\section*{Harmonic damping in three-beam TM imaging}

Three coherent plane waves meet in a homogeneous, lossless medium of refractive index $n$. One travels along $+z$ with amplitude $a_0$. The other two travel in the $xz$ plane at angles $+\theta$ and $-\theta$ to the $z$ axis, each with amplitude $a_1$, and $0<\theta<\pi/2$. The angle is measured inside the medium. Both amplitudes are real and positive, and the waves are in phase at $x=0$ in the focal plane $z=0$.

With vacuum wavelength $\lambda$, the wavenumber is $k=2\pi n/\lambda$, and the lateral wavenumber of the tilted waves is $K=k\sin\theta$. The field in the focal plane is
\begin{equation}
\mathbf E(x)=\sum_{m=-1}^{1}a_m\,\hat{\mathbf e}_m\,e^{imKx},\qquad a_{-1}=a_1 ,
\end{equation}
where $\hat{\mathbf e}_m$ is the real unit polarisation vector of wave $m$. The image is defined as $I=\mathbf E^*\!\cdot\mathbf E$, which is proportional to the time-averaged electric energy density. In TE polarisation the field points along $y$; in TM polarisation it lies in the $xz$ plane.

\subsection*{Problem 1: How well are the polarisations aligned?}

Find the TM polarisation vectors, taking the one with positive $x$ component for each wave. Then find the scalar product for each pair of waves, in TE and in TM.

\textbf{Predict first.} Tilting a wave by $\theta$ tilts its TM vector too. What is the angle between the vectors of the two outer waves?

\textbf{Solution.} The outer waves travel along $(\pm\sin\theta,0,\cos\theta)$. A plane wave's electric field is perpendicular to its direction of travel, so
\begin{equation}
\hat{\mathbf e}_0=(1,0,0),\qquad
\hat{\mathbf e}_{\pm1}=(\cos\theta,0,\mp\sin\theta).
\end{equation}
The scalar products are
\begin{equation}
\hat{\mathbf e}_0\cdot\hat{\mathbf e}_{\pm1}=\cos\theta,\qquad
\hat{\mathbf e}_{1}\cdot\hat{\mathbf e}_{-1}=\cos^2\theta-\sin^2\theta=\cos2\theta .
\end{equation}
The outer vectors therefore enclose the angle $2\theta$. In TE all three vectors equal $(0,1,0)$, and every scalar product is 1.

\subsection*{Problem 2: Which pair makes which harmonic?}

Write the image for arbitrary real polarisation vectors that satisfy $\hat{\mathbf e}_0\cdot\hat{\mathbf e}_{1}=\hat{\mathbf e}_0\cdot\hat{\mathbf e}_{-1}=g_1$ and $\hat{\mathbf e}_{1}\cdot\hat{\mathbf e}_{-1}=g_2$.

\textbf{Predict first.} Which waves must interfere to produce $\cos 2Kx$?

\textbf{Solution.} Each wave alone contributes its squared amplitude. Two different waves $m$ and $m'$ contribute
\begin{equation}
2a_m a_{m'}\,\hat{\mathbf e}_m\cdot\hat{\mathbf e}_{m'}\cos[(m-m')Kx].
\end{equation}
The centre wave forms two pairs with the outer waves, and both pairs give $\cos Kx$. The two outer waves form the one pair with $|m-m'|=2$. Adding everything,
\begin{equation}
I=a_0^2+2a_1^2+4a_0a_1g_1\cos Kx+2a_1^2g_2\cos2Kx .
\end{equation}

\subsection*{Problem 3: The TE and TM images}

Insert the scalar products and compare the two images harmonic by harmonic.

\textbf{Predict first.} Will the average intensity change with polarisation?

\textbf{Solution.} For TE, $g_1=g_2=1$:
\begin{equation}
I_{\rm TE}=a_0^2+2a_1^2+4a_0a_1\cos Kx+2a_1^2\cos2Kx=(a_0+2a_1\cos Kx)^2 .
\end{equation}
For TM, $g_1=\cos\theta$ and $g_2=\cos2\theta$:
\begin{equation}
I_{\rm TM}=a_0^2+2a_1^2+4a_0a_1\cos\theta\cos Kx+2a_1^2\cos2\theta\cos2Kx .
\end{equation}
The average is the same, because it contains no scalar product of different waves. Relative to TE, the fundamental is multiplied by $\cos\theta$ and the second harmonic by $\cos2\theta$. The second factor vanishes at $\theta=\pi/4$ and is negative beyond it, where the second harmonic reverses its sign.

\subsection*{Problem 4: Where does the lost modulation go?}

Derive the TM image again from the field components, and identify the part that opposes the second harmonic.

\textbf{Predict first.} The $z$ components of the outer waves have opposite signs. Do they cancel or add at $x=0$?

\textbf{Solution.} Summing the three waves by components gives
\begin{equation}
E_x=a_0+2a_1\cos\theta\cos Kx,\qquad
E_z=-2i\,a_1\sin\theta\sin Kx .
\end{equation}
The $z$ components cancel at $x=0$ and reach their largest magnitude at $Kx=\pi/2$. Their intensity is
\begin{equation}
|E_z|^2=2a_1^2\sin^2\theta\,(1-\cos2Kx),
\end{equation}
while the square of the last term of $E_x$ is $2a_1^2\cos^2\theta\,(1+\cos2Kx)$. The two second harmonics have opposite signs, and their sum carries the factor $\cos^2\theta-\sin^2\theta=\cos2\theta$. The constants add to $2a_1^2$. With $a_0^2$ and the cross term $4a_0a_1\cos\theta\cos Kx$, this reproduces $I_{\rm TM}$.

\subsection*{Problem 5: From chrome lines to three beams}

A binary chrome mask has lines of pitch $p=200$ nm, measured at the scale of the image. Lines and spaces are equally wide. The mask is modelled as a thin screen with transmission 0 in the chrome and 1 in the spaces, for both polarisations. Coherent ArF light of unit amplitude falls on it at normal incidence.

The model takes an assumed wavelength of 193 nm, an immersion liquid of assumed index 1.44 and a lens of assumed numerical aperture 1.2. The lens is free of aberrations and passes each admitted order into the liquid with unchanged amplitude. The image is taken in the liquid, with no resist present. Find $a_0$, $a_1$ and $\theta$.

\textbf{Predict first.} How many diffraction orders get through the lens?

\textbf{Solution.} With $x=0$ at the centre of a space, the order amplitudes are the Fourier coefficients of the transmission:
\begin{equation}
a_m=\frac1p\int_{-p/4}^{p/4}e^{-2\pi imx/p}\,dx,\qquad
a_0=\frac12,\qquad a_{\pm1}=\frac1\pi .
\end{equation}
Order $m$ has lateral wavenumber $2\pi m/p$, so it passes if $|m|\lambda/p$ does not exceed the numerical aperture. This quantity is 0.965 for the first orders and 1.93 for the second. The first orders pass; the second and all higher orders are blocked. Three beams remain, with $K=2\pi/p$ and
\begin{equation}
\sin\theta=\frac{\lambda}{np}=0.670,\qquad \theta=42.1^\circ .
\end{equation}

\subsection*{Problem 6: The damped harmonics of the 200~nm pitch}

Calculate the coefficients of both images.

\textbf{Predict first.} The angle is a little below $\pi/4$. Which harmonic suffers more?

\textbf{Solution.} The damping factors are $\cos\theta=0.742$ and $\cos2\theta=0.102$. In units of the intensity of the incident wave, the coefficients are:

\begin{center}
\begin{tabular}{lcc}
Term & TE & TM \\ \hline
constant & 0.453 & 0.453 \\
$\cos Kx$ & 0.637 & 0.473 \\
$\cos2Kx$ & 0.203 & 0.0206
\end{tabular}
\end{center}

The second harmonic suffers more. It vanishes when $\sin\theta=1/\sqrt2$, that is, at the pitch
\begin{equation}
p_0=\frac{\sqrt2\,\lambda}{n}=190\ \mbox{nm}.
\end{equation}

\subsection*{Problem 7: What happens to the printed line?}

Compare the two images at the centre of a chrome line, $x=p/2$, and at its edge, $x=p/4$. At the edge use the normalised image log-slope $S=w\,|dI/dx|/I$ with line width $w=p/2$.

\textbf{Predict first.} Does TM polarisation make the centre of the line brighter?

\textbf{Solution.} At the line centre $E_z=0$, so
\begin{equation}
I_{\rm TE}=(a_0-2a_1)^2=0.01866,\qquad
I_{\rm TM}=(a_0-2a_1\cos\theta)^2=0.00076.
\end{equation}
The TM centre is darker. Here $2a_1$ exceeds $a_0$, so the TE field overshoots zero, and the factor $\cos\theta$ brings the two terms closer to cancellation.

\textbf{Predict again.} Both harmonics are damped. Which of them affects the slope at the edge?

At the edge $Kx=\pi/2$, and the derivative of $\cos2Kx$ vanishes there. The fundamental alone sets the slope, so its magnitude is $4a_0a_1K$ in TE and $4a_0a_1K\cos\theta$ in TM. The edge intensities are
\begin{equation}
I_{\rm TE}=a_0^2,\qquad I_{\rm TM}=a_0^2+4a_1^2\sin^2\theta .
\end{equation}
The extra TM term is the intensity of $E_z$. Since $wK=\pi$, inserting $a_0=1/2$ and $a_1=1/\pi$ yields
\begin{equation}
S_{\rm TE}=8,\qquad
S_{\rm TM}=\frac{8\cos\theta}{1+(4\sin\theta/\pi)^2}=3.44.
\end{equation}
Two effects lower the TM value. The damped fundamental contributes the factor 0.742, and the light added at the edge by $E_z$ contributes the factor 0.579. For this model mask, TM polarisation darkens the line centre and still gives the weaker edge.

The TE and TM images are compared over one period, with the chrome line in the middle, for the pitch of 200 nm, the wavelength of 193 nm and the liquid of index 1.44. At the edges of the line the TM image is brighter and less steep than the TE image, and $|E_z|^2$, drawn separately, has its maxima there. At the line centre $|E_z|^2$ vanishes and both images are nearly dark.

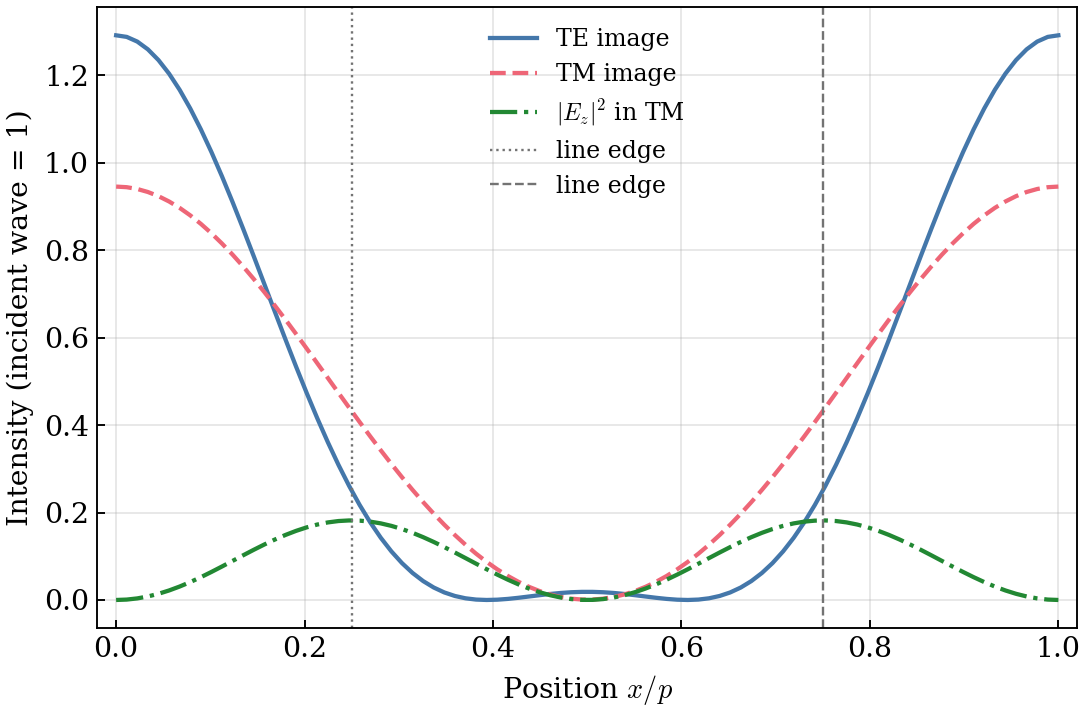

